# Limiting thickness of Ag₃Sn during simultaneous growth and dissolution

A flat silver pad carries an Ag₃Sn layer of thickness $h(t)$, and liquid tin is continually renewed at its outer face. The layer gains compound at the silver side and loses it at the liquid side. With constant coefficients $K>0$ and $b>0$,

$$\frac{dh}{dt}=\frac{K}{h}-b .$$

A layer that starts from $h=0$ at $t=0$ then follows

$$t=-\frac{h}{b}-\frac{K}{b^{2}}\ln\!\left(1-\frac{bh}{K}\right),\qquad 0\le h<\frac{K}{b},$$

and approaches the finite thickness $h_\infty=K/b$ as $t\to\infty$.

In this convention $K$ has the unit of a diffusivity, and growth without dissolution obeys $h^2=2Kt$.

## Where the two rates come from

The model takes tin as the mobile species in the compound. The temperature is constant, and the tin chemical potential $\mu$ is fixed at each face of the layer.

**Growth.** Let $j$ be the inward molar flux of tin and $x$ the distance from the silver side. With a transport coefficient $L(\mu)$, $j=L\,d\mu/dx$. Accumulation of tin inside the layer is set to zero, so $j$ is the same at every depth. Integration across the layer gives

$$jh=\int_{\mu_{\rm Ag\ side}}^{\mu_{\rm liquid\ side}}L(\mu)\,d\mu=P,$$

where $P$ is constant. One mole of tin arriving at the silver forms one mole of Ag₃Sn, of molar volume $\Omega$. The growth rate is therefore $\Omega j=K/h$, with $K=\Omega P$.

**Dissolution.** Let $c_s$ be the silver concentration in liquid saturated with respect to Ag₃Sn, and $c<c_s$ the concentration held by renewal. The silver flux leaving the compound is $k(c_s-c)$, with a constant mass-transfer coefficient $k$. Each mole of compound releases three moles of silver, so the outer face recedes at

$$b=\frac{\Omega k(c_s-c)}{3}.$$

Constant undersaturation $c_s-c$ makes $b$ constant. The difference of the two rates is the equation for $dh/dt$.

## Route 1: separate the variables

The rate $K/h$ diverges at $h=0$, but its reciprocal form is regular there. While $0<h<K/b$, the layer thickens, and time can be treated as a function of thickness:

$$\frac{dt}{dh}=\frac{h}{K-bh}.$$

Divide the numerator by the denominator:

$$\frac{h}{K-bh}=-\frac1b+\frac{K}{b}\,\frac{1}{K-bh}.$$

Multiplying the right side by $K-bh$ gives $-(K-bh)/b+K/b=h$, which confirms the split.

Now integrate from the start, $h=0$ at $t=0$, with $y$ as the running thickness:

$$t=\int_0^h\left[-\frac1b+\frac{K}{b}\frac{1}{K-by}\right]dy
=-\frac hb-\frac{K}{b^2}\Big[\ln(K-by)\Big]_0^h .$$

The bracket equals $\ln(K-bh)-\ln K=\ln(1-bh/K)$, so

$$t=-\frac hb-\frac{K}{b^2}\ln\!\left(1-\frac{bh}{K}\right).$$

For the limit, note that $dt/dh>0$ on $0<h<K/b$. As $h$ approaches $K/b$ from below, the logarithm tends to $-\infty$ and $t$ tends to $+\infty$. Each finite time thus corresponds to one thickness below $K/b$, and $h\to K/b$ as $t\to\infty$.

## Route 2: keep a ledger of all compound formed

Let $G(t)$ be the total thickness of compound formed since the start, including what has since dissolved. The dissolved part is $bt$, so

$$G=h+bt,\qquad \frac{dG}{dt}=\frac{K}{h}.$$

Because $G$ increases with time, it can serve as the independent variable. Inverting the rate and inserting $h=G-bt$ gives an equation that is linear in the unknown $t(G)$:

$$\frac{dt}{dG}=\frac{G-bt}{K}
\quad\Longrightarrow\quad
\frac{dt}{dG}+\frac bK\,t=\frac GK,\qquad t(0)=0.$$

Multiply by the integrating factor $e^{bG/K}$:

$$\frac{d}{dG}\left(t\,e^{bG/K}\right)=\frac GK\,e^{bG/K}.$$

Integration by parts from $0$ to $G$ yields

$$t\,e^{bG/K}=\frac Gb\,e^{bG/K}-\frac{K}{b^2}\left(e^{bG/K}-1\right).$$

Division by the integrating factor gives the time needed to form a total thickness $G$:

$$t=\frac Gb-\frac{K}{b^2}\left(1-e^{-bG/K}\right).$$

The thickness still present follows from $h=G-bt$:

$$h=\frac Kb\left(1-e^{-bG/K}\right).$$

This relation shows that $h<K/b$ for every finite $G$. Solving it for $G$ gives

$$G=-\frac Kb\ln\!\left(1-\frac{bh}{K}\right).$$

Since $t=(G-h)/b$, the result is again

$$t=-\frac hb-\frac{K}{b^2}\ln\!\left(1-\frac{bh}{K}\right).$$

For the limit, $h\ge0$ implies $G\ge bt$. Hence $G\to\infty$ as $t\to\infty$, the exponential vanishes, and $h\to K/b$.

## What each route assumes

Both routes assume a flat layer, constant $K$ and $b$, zero initial thickness and a silver supply that has not run out.

**Route 1** uses the fact that the net rate depends on $h$ alone. It also needs a net rate of one sign over the integration interval, which the condition $0<h<K/b$ supplies. The separation step would hold equally for another growth law $f(h)$ in place of $K/h$, as long as $f(h)-b$ stayed positive; the integral would then change.

**Route 2** uses the ledger $G=h+bt$, which requires constant $b$ from the start. It also uses the specific law $K/h$: its reciprocal is proportional to $h$, and this makes the equation for $t(G)$ linear. It does not presuppose $h<K/b$; that bound comes out of the solution.

## Using the result

Define $\tau=K/b^2$, $u=h/h_\infty$ and $\theta=t/\tau$. The result becomes

$$\theta=-u-\ln(1-u).$$

For small $u$, the leading term is $\theta=u^2/2$, which restores $h^2=2Kt$. Doubling $b$ at fixed $K$ halves $h_\infty$ and divides $\tau$ by four.

To obtain thickness from time, rewrite the equation as $(u-1)e^{u-1}=-e^{-1-\theta}$. Since $-1\le u-1<0$, the principal branch $W_0$ of the Lambert function applies:

$$h=h_\infty\left[1+W_0\!\left(-e^{-1-t/\tau}\right)\right].$$

### A model pad

Take assumed coefficients $K=$ 50000 nm²/s and $b=$ 20 nm/s. The model then has $h_\infty=$ 2500 nm and $\tau=$ 125 s. After a contact time of 60 s, its layer is 1720 nm thick.

| $h/h_\infty$ | $h$ (nm) | $t$ (s) | Total formed $G$ (nm) | Dissolved $bt$ (nm) |
|---:|---:|---:|---:|---:|
| 0.5 | 1250 | 24.1 | 1730 | 483 |
| 0.75 | 1875 | 79.5 | 3470 | 1590 |
| 0.9 | 2250 | 175 | 5760 | 3510 |

At the time in the last row, growth without dissolution would give $\sqrt{2Kt}=$ 4190 nm, which is thicker than the layer that remains.

With dissolution the layer thickness flattens below $h_\infty$, while growth without dissolution passes that value and continues. The curves show $h$ against contact time $t$ for the model pad, with $K=$ 50000 nm²/s in both and $b=$ 20 nm/s in the one with dissolution.

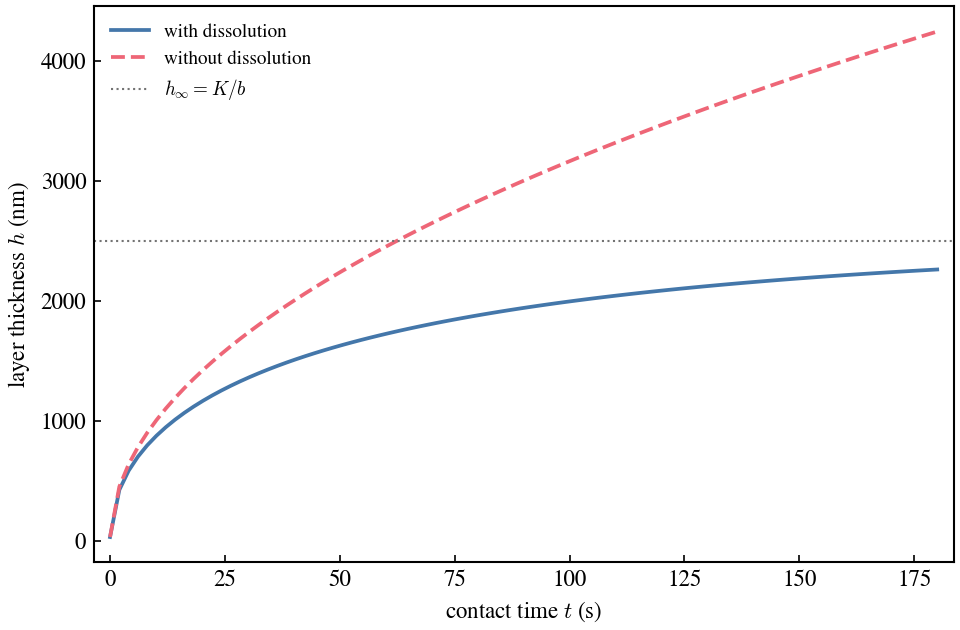

### A steady layer still consumes the pad

As $h\to K/b$, the formation rate $K/h$ tends to $b$, not to zero. The silver consumed per unit area is $3G/\Omega$: the part $3h/\Omega$ stays in the layer, and $3bt/\Omega$ has entered the liquid. A constant layer thickness therefore does not mean that silver consumption has stopped.

Suppose the model pad holds enough silver to form an assumed total compound thickness $G_p=$ 6000 nm. Setting $G=G_p$ in Route 2 gives the exhaustion time

$$t_p=\frac{G_p}{b}-\frac{K}{b^2}\left(1-e^{-bG_p/K}\right)=\text{186 s}.$$

The layer is then 2270 nm thick. All rows of the table precede this time. From $t_p$ onward the growth term has no silver supply, so the equation for $dh/dt$ no longer applies to this pad.